# Electro-osmotic suppression of additive leakage to the anolyte

A cation-exchange membrane of thickness $L$ and area $A$ divides a plating cell into two compartments. The catholyte contains a neutral additive at concentration $C$. The anolyte has volume $V_a$ and additive concentration $C_a$. The coordinate $x$ runs from the catholyte face, $x=0$, to the anolyte face, $x=L$. The additive flux $J$ is counted positive towards the anolyte, and the water velocity $v$ positive towards the catholyte. All results rest on four premises.

1. Both solutions are well stirred up to the membrane faces, and dosing holds $C$ constant.
2. The additive is dilute, is dissolved as single molecules and does not react in the membrane. Its concentration $c(x,t)$, taken per unit volume of membrane, is in equilibrium with the solutions at both faces with the same partition coefficient $K$, so that $c(0)=KC$ and $c(L)=KC_a$.
3. The membrane is uniform, with water volume fraction $\phi$. In it the additive has a constant diffusion coefficient $D$ and is carried along at the mean velocity of the pore water.
4. Water crosses by electro-osmotic drag alone. Each elementary charge that cations carry from anolyte to catholyte takes a fixed number $n_d$ of water molecules with it.

## Problem 1. From current density to Péclet number

Express $v$ and the membrane Péclet number $\mathrm{Pe}=vL/D$ through the current density $i$ in the membrane and the molar volume $V_w$ of the water.

**Solution.** With $F$ the Faraday constant, the molar water flux is $n_d i/F$. The volume of water crossing unit membrane area per unit time is therefore $u=n_dV_wi/F$. This flow passes through the fraction $\phi$ of the cross-section, so

$$v=\frac{u}{\phi}=\frac{n_dV_w\,i}{\phi F}.\tag{1}$$

The Péclet number is the ratio of the diffusion time $L^2/D$ to the drag time $L/v$. It is proportional to the current density:

$$\mathrm{Pe}=\frac{i}{i_*},\qquad i_*=\frac{\phi FD}{n_dV_wL}.\tag{2}$$

## Problem 2. Steady leakage against the water flow

Find the steady flux for given $C$ and $C_a$. For an additive-free anolyte, find the concentration profile and compare the leakage with its value at zero current.

**Solution.** A neutral molecule does not migrate in the electric field, so its flux consists of diffusion and of convection in the direction of decreasing $x$:

$$J=-D\frac{\partial c}{\partial x}-vc.\tag{3}$$

In a steady state $J$ is independent of $x$. Multiplication by $e^{vx/D}$ turns the right side into a derivative,

$$J\,e^{vx/D}=-D\frac{d}{dx}\left(c\,e^{vx/D}\right).$$

Integration from $0$ to $L$ with the two boundary values gives $J(D/v)(e^{\mathrm{Pe}}-1)=DK(C-C_ae^{\mathrm{Pe}})$, or

$$J=Kv\,\frac{C-C_a\,e^{\mathrm{Pe}}}{e^{\mathrm{Pe}}-1}.\tag{4}$$

Setting $C_a=0$ gives the leakage into an additive-free anolyte:

$$\boxed{J_\ell=\frac{KvC}{e^{\mathrm{Pe}}-1}}\tag{5}$$

Integration from $0$ to $x$ instead, with $J=J_\ell$, gives the profile

$$c(x)=KC\,\frac{e^{-vx/D}-e^{-\mathrm{Pe}}}{1-e^{-\mathrm{Pe}}}.$$

For $\mathrm{Pe}\gg1$ the additive is thus confined to a layer of depth $D/v=L/\mathrm{Pe}$ at the catholyte face.

Define the permeance $P=KD/L$ and the function

$$B(p)=\frac{p}{e^p-1},\qquad B(-p)=e^pB(p)=B(p)+p,$$

with $B(0)=1$ by continuity. Since $Kv=P\,\mathrm{Pe}$, Eq. (4) becomes

$$J=P\left[B(\mathrm{Pe})\,C-B(-\mathrm{Pe})\,C_a\right].\tag{6}$$

At zero current the leakage into an additive-free anolyte is $J_0=PC$, so the suppression factor is $J_\ell/J_0=B(\mathrm{Pe})$. Because $1/B(p)=\int_0^1e^{ps}\,ds$ increases with $p$, the leakage falls monotonically as the current rises. The factor behaves as $1-\mathrm{Pe}/2$ for small $\mathrm{Pe}$ and as $\mathrm{Pe}\,e^{-\mathrm{Pe}}$ for large $\mathrm{Pe}$.

## Problem 3. Relaxation of the membrane

How quickly is the steady profile established when $v$, $C$ and $C_a$ are held fixed?

**Solution.** Conservation of the additive, $\partial c/\partial t=-\partial J/\partial x$, and Eq. (3) give

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}+v\frac{\partial c}{\partial x}.$$

The deviation from the steady profile obeys the same equation and vanishes at both faces. Writing it as $e^{-vx/2D}\psi(x,t)$ removes the first derivative:

$$\frac{\partial\psi}{\partial t}=D\frac{\partial^2\psi}{\partial x^2}-\frac{v^2}{4D}\,\psi.$$

Expand $\psi$ in the functions $\sin(n\pi x/L)$ with $n=1,2,\dots$ Each term decays at the rate $(D/L^2)(n^2\pi^2+\mathrm{Pe}^2/4)$. The slowest term sets the relaxation time of the membrane,

$$t_m=\frac{L^2}{D\left(\pi^2+\mathrm{Pe}^2/4\right)}.\tag{7}$$

This time is longest at zero current. In what follows, Eq. (6) is applied with the instantaneous $C_a$, under the premise that $C_a$ changes on a time scale much longer than $t_m$.

## Problem 4. The level reached in the anolyte

The anolyte is initially free of additive. Additive-free make-up water replaces the dragged volume $Au$ per unit time and keeps $V_a$ constant. The anode destroys additive at the molar rate $QC_a$, where $Q$ is a constant volume per unit time. Find $C_a(t)$, its limit without anodic loss, and the steady consumption with anodic loss.

**Solution.** The make-up water brings no additive, so the balance is $V_a\,dC_a/dt=AJ-QC_a$. Introduce $\tau_0=V_a/(AP)$ and $\sigma=Q/(AP)$. Equation (6) then gives

$$\tau_0\frac{dC_a}{dt}=B(\mathrm{Pe})\,C-\left[B(-\mathrm{Pe})+\sigma\right]C_a.\tag{8}$$

The solution with $C_a(0)=0$ is $C_a=C_\infty\left(1-e^{-t/\tau}\right)$, where

$$C_\infty=\frac{B(\mathrm{Pe})\,C}{B(-\mathrm{Pe})+\sigma},\qquad \tau=\frac{\tau_0}{B(-\mathrm{Pe})+\sigma}.\tag{9}$$

Without anodic loss $\sigma=0$, and the identity $B(-p)=e^pB(p)$ yields

$$\boxed{C_\infty=C\,e^{-\mathrm{Pe}}}\qquad \tau=\frac{V_a\left(1-e^{-\mathrm{Pe}}\right)}{AKv}.\tag{10}$$

This level is the one at which the flux (4) vanishes. The profile is then $c=KCe^{-vx/D}$, and diffusion and drag cancel at every point of the membrane. The partition coefficient has dropped out of $C_\infty$: a smaller $K$ lengthens the approach but leaves the final level unchanged.

With anodic loss, Eq. (9) gives the steady consumption

$$QC_\infty=AJ_\ell\,\frac{\sigma}{B(-\mathrm{Pe})+\sigma}.\tag{11}$$

The fraction is less than one and tends to one as $\sigma\to\infty$. Hence $AJ_\ell$ is an upper bound on the steady consumption, however fast the anodic reaction is.

## Problem 5. Interrupted plating

The current flows for a fraction $f$ of each cycle of period $T$ and is zero for the rest. Take $Q=0$, let both parts of the cycle be long compared with $t_m$, and let $T$ be short compared with the time $\tau$ of Eq. (10). Find the mean anolyte level after many cycles.

**Solution.** Under these premises Eq. (8) applies in each part of the cycle, with $B(0)=1$ while the cell is idle. To leading order in $T/\tau$, $C_a$ on its right side can be replaced by the cycle mean $\bar C_a$. In the periodic state the net change over a cycle is zero:

$$f\left[B(\mathrm{Pe})\,C-B(-\mathrm{Pe})\,\bar C_a\right]+(1-f)\left(C-\bar C_a\right)=0.$$

With $B(-p)=B(p)+p$ this gives

$$\frac{\bar C_a}{C}=\frac{g}{g+f\,\mathrm{Pe}},\qquad g=1-f+fB(\mathrm{Pe}).\tag{12}$$

For $f=1$, Eq. (10) is recovered. For fixed $0<f<1$ and large $\mathrm{Pe}$, $g$ tends to $1-f$ and the level falls as $(1-f)/(f\,\mathrm{Pe})$. Idle periods therefore change the exponential suppression into one inversely proportional to the current density.

## Problem 6. A neutral surfactant in a tin–silver cell

A model cell plates tin–silver solder bumps on a wafer. Its catholyte holds a neutral surfactant at $C$ = 2 mol/m³. The membrane has $L$ = 150 µm and $A$ = 700 cm² and carries $i$ = 100 mA/cm². The anolyte volume is $V_a$ = 5000 cm³. Take as assumed model parameters $K$ = 0.1, $D$ = 5 × 10⁻¹¹ m²/s, $\phi$ = 0.3, $n_d$ = 3 and $V_w$ = 18 cm³/mol; the results are those of this model.

(a) Find the leakage into an additive-free anolyte with and without current.

(b) Without anodic loss, find the final anolyte level, the time constant and the make-up flow. Which current density holds the level at $C_\infty/C$ = 0.01?

(c) Find the level and the consumption for an assumed anodic loss $Q$ = 0.01 cm³/s.

(d) Without anodic loss, find the mean level for $f$ = 0.75 and $T$ = 8 h.

**Solution.** (a) Equations (1) and (2) give $v$ = 1.87 µm/s, $i_*$ = 17.9 mA/cm² and Pe = 5.60. The permeance is $P$ = 3.33 × 10⁻⁸ m/s, so at zero current the leakage is $AJ_0$ = 4.67 × 10⁻⁹ mol/s. With current, Eq. (5) gives $AJ_\ell$ = 9.73 × 10⁻¹¹ mol/s. The drag reduces the leakage by a factor of 48.0.

(b) By Eq. (10) the anolyte tends to $C_\infty$ = 0.00742 mol/m³ with $\tau$ = 106 h. Equation (7) gives $t_m$ = 25.4 s, less than a thousandth of $\tau$, so the premise of Problem 3 is met. The make-up flow is $Au$ = 141 cm³/h. It replaces one anolyte volume in 35.5 h, a time shorter than $\tau$, so the level of Eq. (10) depends on the make-up being supplied.

The same formulas give the dependence on current density:

| $i$ (mA/cm²) | Pe | $J_\ell/J_0$ | $C_\infty/C$ | $\tau$ (h) |
|---|---|---|---|---|
| 0 | 0 | 1 | 1 | 595 |
| 20 | 1.12 | 0.543 | 0.326 | 358 |
| 50 | 2.80 | 0.182 | 0.0609 | 200 |
| 100 | 5.60 | 0.0208 | 0.00371 | 106 |
| 150 | 8.40 | 0.00190 | 2.26 × 10⁻⁴ | 70.9 |

Inverting Eq. (10) gives $i=i_*\ln(C/C_\infty)$. The required level is reached at 82.3 mA/cm², which is below the operating current density.

(c) Here $\sigma$ = 4.29, and Eq. (9) lowers the level to $C_\infty/C$ = 0.00210. By Eq. (11) the anode consumes 4.21 × 10⁻¹¹ mol/s, which is the fraction 0.433 of the bound $AJ_\ell$.

(d) At zero current $t_m$ = 45.6 s, less than a hundredth of either part of the cycle, and $T$ is less than a tenth of $\tau$. Equation (12) therefore applies, with $g$ = 0.266, and gives $\bar C_a/C$ = 0.0595. The idle periods supply the share $(1-f)/g$ = 0.94 of the inward term $g$. They raise the surfactant level in the anolyte to 16.0 times the value $Ce^{-\mathrm{Pe}}$ that continuous plating maintains.

The current density $i$ is varied in the figure, which shows the final anolyte level of the same cell for continuous plating without anodic loss, Eq. (10), for continuous plating with $Q$ = 0.01 cm³/s, Eq. (9), and for interrupted plating with $f$ = 0.75 and no loss, Eq. (12). Continuous plating without loss gives the straight line $e^{-i/i_*}$ on the logarithmic scale, and anodic loss lowers the level by a factor that shrinks as the current rises. With idle periods the curve bends away from the exponential towards a $1/i$ decline and stays above the level 0.01 required in (b) over the whole range shown.

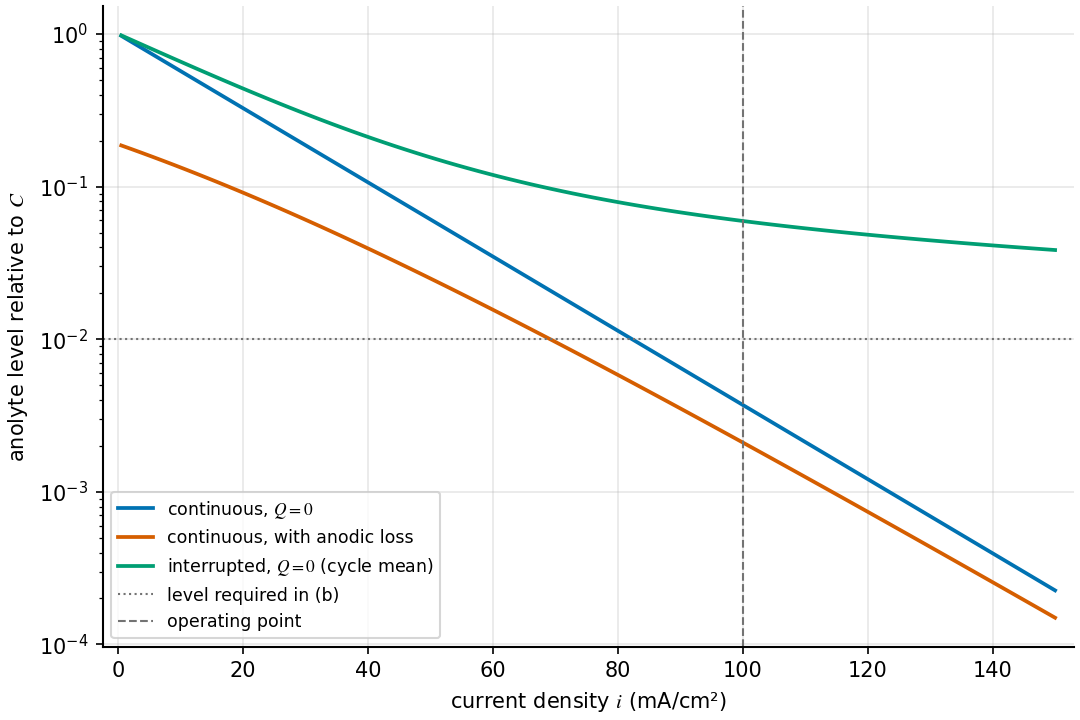

